# How can I get the pressure in my press from ultrasonics and X-ray density alone?

I have a polycrystalline NaCl sample in a multi-anvil press at 300 K. At each load I measure the cubic lattice constant $a$ by diffraction, the sample length by radiography, and the travel times of longitudinal and shear waves. Length over time gives $v_P$ and $v_S$ in the compressed state. I have no pressure marker and don't want to rely on a published equation of state.

| Load step | $a$ (Å) | $v_P$ (km/s) | $v_S$ (km/s) |
|---|---|---|---|
| 0 | 5.64 | 4.553 | 2.596 |
| 1 | 5.561 | 4.837 | 2.699 |
| 2 | 5.497 | 5.099 | 2.793 |
| 3 | 5.442 | 5.334 | 2.880 |
| 4 | 5.388 | 5.570 | 2.985 |
| 5 | 5.341 | 5.800 | 3.078 |

The numbers are made for this exercise and rounded as data are, except for the zero-load lattice constant, which is a compiled value (300 K, listed by Wikipedia). The standard errors are:

- 0.1 % for each velocity, independent from reading to reading;
- 0.2 % for the length scale of the radiographs, common to all steps;
- 0.001 Å for each lattice constant under load.

What are the pressures, the zero-pressure isothermal bulk modulus and its pressure derivative, and how far can I trust them?

---

## Answer

Your data fix the pressure because the isothermal bulk modulus is a derivative of pressure with respect to density:

$$K_T=\rho\left(\frac{\partial P}{\partial\rho}\right)_T
\quad\Longrightarrow\quad
P(\rho)-P(\rho_0)=\int_{\rho_0}^{\rho}K_T\,d\ln\rho' .$$

The integral runs along your isotherm. I count pressure from the zero-load state, so $P(\rho_0)=0$. The premises are hydrostatic stress, an elastically isotropic aggregate, and velocities that belong to adiabatic, non-dispersive waves.

### 1. From velocities to the adiabatic modulus

There are four NaCl units in the cubic cell, so $\rho=4m/a^3$, with $m$ the sum of the atomic masses 22.99 amu and 35.45 amu. For an isotropic solid $\rho v_P^2=K_S+\tfrac43G$ and $\rho v_S^2=G$, hence

$$K_S=\rho\left(v_P^2-\tfrac43 v_S^2\right).$$

A cubic crystal gives the same modulus as $(C_{11}+2C_{12})/3$, because an equal strain $e$ along the three axes produces the stress $(C_{11}+2C_{12})e$ on each, which must equal $3K_Se$. Read as adiabatic constants, the compiled $C_{11}$ = 49.5 GPa and $C_{12}$ = 13.11 GPa (300 K, X. Wang et al. 2016) give 25.2 GPa. Your zero-load velocities give 25.4 GPa, a difference of 0.7 %.

### 2. From adiabatic to isothermal

Let $\alpha$ be the volume expansivity, $c_V$ the heat capacity per mass, and $\gamma=\alpha K_T/(\rho c_V)$ the Grüneisen parameter. Then

$$K_S=K_T(1+\alpha\gamma T)=K_T+\gamma^2\rho c_VT .$$

The second form removes $\alpha$. It needs a thermal model, and I assume two things:

- $\gamma=\gamma_0\rho_0/\rho$ with an assumed $\gamma_0$ = 1.6;
- a heat capacity of $3k_B$ per atom, so that the eight atoms of the cell give $\rho c_V=24k_B/a^3$.

Write $a_r$ for the zero-load lattice constant. The thermal term becomes

$$K_S-K_T=C_0\,\frac{\rho_0}{\rho},\qquad C_0=\frac{24\,\gamma_0^2k_BT}{a_r^3}.$$

Here $C_0$ = 1.42 GPa. Since $d\ln\rho=d\rho/\rho$, the thermal term integrates to

$$Q(\rho)=\int_{\rho_0}^{\rho}C_0\frac{\rho_0}{\rho'}\,d\ln\rho'=C_0\left(1-\frac{\rho_0}{\rho}\right).$$

Putting $K_S$ in place of $K_T$ would therefore overstate the pressure at step 5 by $Q$ = 0.214 GPa.

### 3. A first pressure without an equation of state

Joining the $K_T$ points by straight lines in $\ln\rho$ gives

$$P_5\approx\sum_{i=0}^{4}\frac{K_{T,i}+K_{T,i+1}}{2}\,\ln\frac{\rho_{i+1}}{\rho_i},$$

which comes to 5.99 GPa. No force on the anvils and no marker has entered.

### 4. Fitting the two parameters

To get the zero-pressure parameters I represent your data by the third-order Birch–Murnaghan form. Its strain follows directly from the lattice constant:

$$f=\frac12\left[\left(\frac{a_r}{a}\right)^2-1\right],\qquad 1+2f=\left(\frac{\rho}{\rho_0}\right)^{2/3}.$$

With $K_0=K_T(\rho_0)$, $K'=dK_T/dP$ at zero pressure and $B=K_0(K'-4)$, the pressure is

$$P=K_0h_1+Bh_2,\quad h_1=3f(1+2f)^{5/2},\quad h_2=\tfrac92f^2(1+2f)^{5/2}.$$

Since $d\ln\rho=3\,df/(1+2f)$, the modulus is $K_T=\tfrac13(1+2f)\,dP/df$. Differentiating,

$$K_T=K_0g_1+Bg_2,$$
$$g_1=(1+2f)^{5/2}(1+7f),\qquad g_2=(1+2f)^{5/2}\left(3f+\tfrac{27}{2}f^2\right).$$

Both unknowns enter linearly, so the fit needs no starting guess.

The weights come from the velocity errors. Differentiating $K_S$ gives

$$\delta K_S=2\rho v_P^2\,\frac{\delta v_P}{v_P}-\frac83\rho v_S^2\,\frac{\delta v_S}{v_S}.$$

For independent errors of equal relative size $r$,

$$\sigma_i=2r\rho_i\sqrt{v_{P,i}^4+\tfrac{16}{9}v_{S,i}^4}.$$

The thermal term doesn't contain the velocities, so $\sigma_i$ is also the velocity error of $K_{T,i}$. At step 5 the 0.1 % velocity error has grown to 0.35 % in $K_T$.

Define $S_{jk}=\sum_i g_jg_k/\sigma_i^2$, $T_j=\sum_i g_jK_{T,i}/\sigma_i^2$ and $D=S_{11}S_{22}-S_{12}^2$. Minimising the weighted squared residuals gives

$$K_0=\frac{S_{22}T_1-S_{12}T_2}{D},\qquad B=\frac{S_{11}T_2-S_{12}T_1}{D}.$$

The result is

- $K_0$ = 23.9 GPa,
- $K'=4+B/K_0$ = 5.19.

The pressures in the last column come from the fitted curve.

| Step | $\rho$ (g/cm³) | $K_S$ (GPa) | $K_T$ (GPa) | $\sigma$ (GPa) | $P$ (GPa) |
|---|---|---|---|---|---|
| 0 | 2.16 | 25.4 | 24.0 | 0.098 | 0 |
| 1 | 2.26 | 30.9 | 29.5 | 0.11 | 1.13 |
| 2 | 2.34 | 36.5 | 35.1 | 0.13 | 2.25 |
| 3 | 2.41 | 41.9 | 40.6 | 0.15 | 3.39 |
| 4 | 2.48 | 47.5 | 46.3 | 0.16 | 4.69 |
| 5 | 2.55 | 53.5 | 52.3 | 0.18 | 5.99 |

The fitted pressure at step 5 and the straight-line integral differ by 0.1 %. The weighted sum of squared residuals is 3.71. Six data and two parameters leave four degrees of freedom, for which Gaussian errors give an expectation of 4 and a standard deviation of $\sqrt8$. The scatter is therefore compatible with your stated velocity error.

The fitted $K_T$ curve climbs from 23.9 GPa at zero load to 52.2 GPa at step 5, and your six isothermal readings lie close to it. It is plotted against $\ln(\rho/\rho_0)$ for $T$ = 300 K and $\gamma_0$ = 1.6, so the area between the curve and zero modulus, from zero load up to a given density, is the pressure there. The $K_S$ readings lie above the curve because they still contain the thermal term.

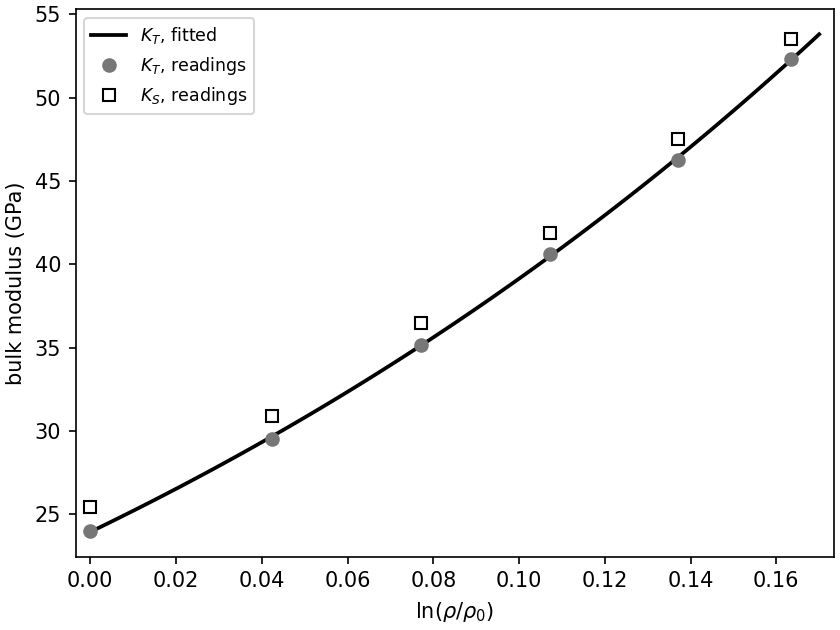

### 5. How the errors carry through

**Independent velocity errors.** The fit is linear in the moduli, so the covariances are

$$V_{11}=\frac{S_{22}}{D},\qquad V_{22}=\frac{S_{11}}{D},\qquad V_{12}=-\frac{S_{12}}{D}.$$

They carry into pressure and derivative as

$$\sigma_P^2=h_1^2V_{11}+2h_1h_2V_{12}+h_2^2V_{22},$$
$$\sigma_{K'}^2=\frac{V_{22}-2(K'-4)V_{12}+(K'-4)^2V_{11}}{K_0^2}.$$

At step 5 the relative error of $P$ from this source is 0.15 %, smaller than that of the single modulus $K_{T,5}$, because six independent readings share in the integral.

**A common error of the moduli.** If every $K_T$ is too large by the same fraction $\varepsilon$, the integral is too large by $\varepsilon$ as well. Such an error passes undiminished into $P$ and $K_0$, while $K'$, a ratio of a modulus change to a pressure change, stays put.

**Shift of the fit.** For each remaining source let $u_i$ be the change of the reading $K_{T,i}$ minus the change of the curve at that reading, with $K_0$ and $B$ held fixed. To first order in the errors and in the residuals of the fit, the parameters shift by

$$\delta K_0=\sum_i\frac{S_{22}g_{1,i}-S_{12}g_{2,i}}{D\sigma_i^2}\,u_i,\qquad \delta B=\sum_i\frac{S_{11}g_{2,i}-S_{12}g_{1,i}}{D\sigma_i^2}\,u_i,$$
$$\delta K'=\frac{\delta B-(K'-4)\,\delta K_0}{K_0}.$$

At fixed strain the pressure then changes by $\delta P=h_1\delta K_0+h_2\delta B$.

**Length scale.** A relative length error $\lambda$ multiplies both velocities by $1+\lambda$, so to first order $u_i=2\lambda K_{S,i}$.

**Grüneisen parameter.** A relative error $\eta$ of $\gamma_0$ changes the thermal term by the fraction $2\eta$, so $u_i=-2\eta C_0\rho_0/\rho_i$. I assume a standard error of 10 % for $\gamma_0$.

**Lattice constants.** These change both the readings and the strains at which the curve is compared with them. The slope of the curve is

$$M=\frac{dK_T}{d\ln\rho}=(1+2f)^{5/2}\left[K_0\,\frac{12+49f}{3}+B\left(1+16f+\tfrac{81}{2}f^2\right)\right].$$

An error $\delta a_i$ at a step under load affects that step's reading alone, with

$$u_i=3\left(M_i-K_{S,i}-C_0\frac{\rho_0}{\rho_i}\right)\frac{\delta a_i}{a_i}.$$

An error $\delta a_r$ changes the density of the zero-load reading, which stays at $f=0$, and the strain of all the others:

$$u_0=-3K_{T,0}\frac{\delta a_r}{a_r},\qquad u_i=\left(6C_0\frac{\rho_0}{\rho_i}-3M_i\right)\frac{\delta a_r}{a_r}\quad(i\ge1).$$

The strain at step 5 changes too, which adds a second part to the pressure error:

$$\delta P_5=h_1\delta K_0+h_2\delta B+3K_T(\rho_5)\left(\frac{\delta a_r}{a_r}-\frac{\delta a_5}{a_5}\right).$$

The errors of the five lattice constants under load are taken as independent. For the compiled $a_r$ I assume a standard error of 0.005 Å, half a unit of its last digit.

The magnitudes are:

| Source | Error of $P_5$ (GPa) | Error of $K_0$ (GPa) | Error of $K'$ |
|---|---|---|---|
| independent velocity errors | 0.0091 | 0.075 | 0.035 |
| common length scale | 0.025 | 0.10 | 0.0011 |
| $\gamma_0$ | 0.043 | 0.28 | 0.055 |
| $a$ at steps 1 to 5 | 0.028 | 0.026 | 0.014 |
| zero-load $a_r$ | 0.074 | 0.17 | 0.049 |
| combined in quadrature | 0.094 | 0.35 | 0.083 |

### 6. What you can report

Within this thermal model and error budget, step 5 lies at 5.99 ± 0.09 GPa, and $K_0$ is 23.9 ± 0.3 GPa. For $K'$ the fit gives 5.19 ± 0.08.

The largest entry for the pressure is the zero-load lattice constant. Measure it in your own cell to the same 0.001 Å as the others, and the combined error of $P_5$ falls to 0.059 GPa. The largest remaining entry is then $\gamma_0$, so a better value of that parameter is the next thing to look for.